A crystal model with the zincblende structure and round parameters, standing for no real material, has one anion replaced by an impurity. All the impurity does is shift the energy of that site's $s$ orbital by $V$: down if $V$ is negative, up if positive. The atoms stay put, and no Coulomb tail is included. Ilse and Tevita want to know how much of the electron in the gap level sits on the shifted orbital, a fraction that neither panel plots.

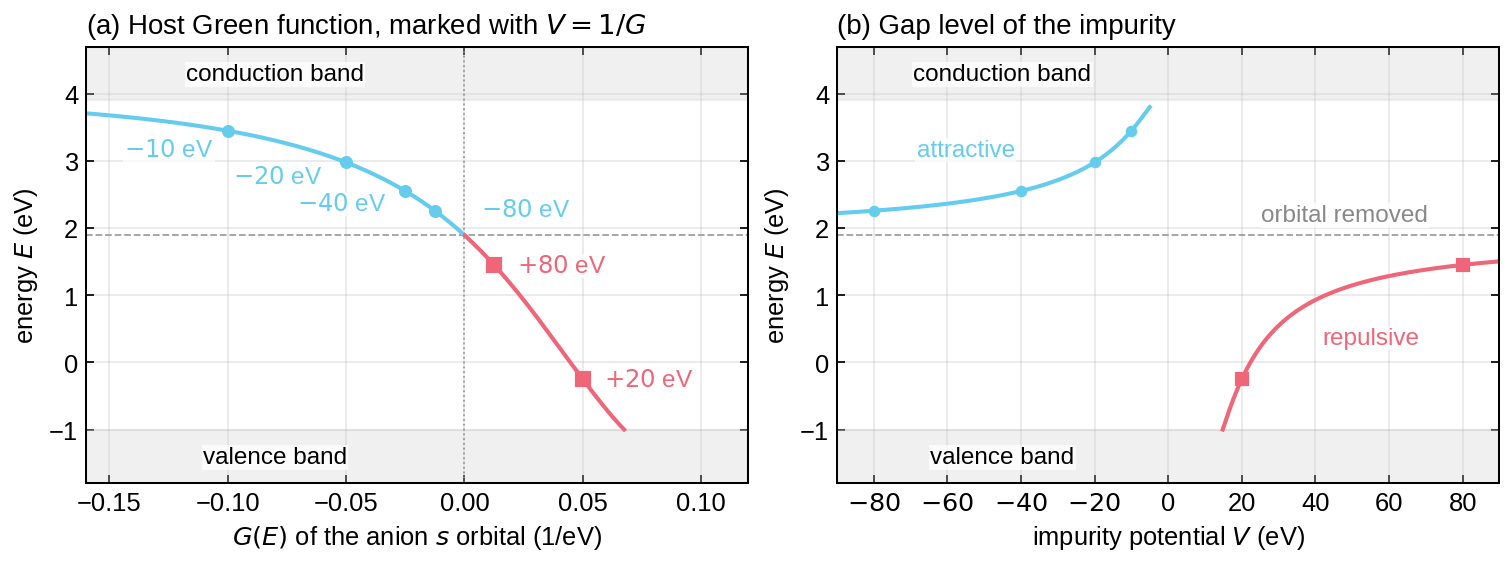

**Ilse:** Compare $V=-20$ eV with $V=+20$ eV. The attractive impurity must hold more of its electron. Panel (b) shows its level pulled down out of the conduction band.

**Tevita:** I say the repulsive one holds more. Look at how steep the red curve is at its lower square.

**Ilse:** That's how fast the level moves. I'm asking where the electron is.

**Tevita:** It's the same number. Raise $V$ by a small $dV$. Only one orbital feels it, so the level rises by $dV$ times the fraction of the electron on that orbital:

$$\frac{dE}{dV}=\text{fraction on the impurity orbital}.$$

**Ilse:** So the slope in (b) is the fraction, with no units left over. Let me try the blue circle at $-20$. From $V=-25$ to $-15$ eV the level climbs about 0.35 eV. Over 10 eV, that's 0.035, or three to four per cent.

**Tevita:** Now take the same width around the red square, from $+15$ to $+25$ eV.

**Ilse:** It starts almost at the valence band edge and climbs… more than three times as far. All right, the repulsive impurity holds more. But where has the attraction gone? Lowering an orbital by 20 eV ought to trap something.

**Tevita:** It does, in a different state, below all the bands and far off the bottom of this plot. That one takes over the orbital. The gap state has to be orthogonal to it, so it lives mostly on other atoms.

**Ilse:** Then a stronger attraction should leave even less of the gap state on the impurity. I can test that with the two leftmost blue circles. They're 40 eV apart in $V$, and I divide their height difference by 40.

**Tevita:** And?

**Ilse:** Less than one per cent, averaged over that stretch. The electron has almost left the orbital, so pulling harder hardly moves the level.

**Tevita:** Which is why the dashed line is labelled as it is. A state with nothing on the orbital wouldn't notice if you took the orbital away.

**Ilse:** And the red curve flattens towards the same line from below. Pushed up or pulled down hard enough, the orbital drops out of the gap state either way.

**Tevita:** As long as $V$ stays on that one orbital. If the neighbours were shifted too, the level would follow them, and the slope would no longer measure this fraction alone.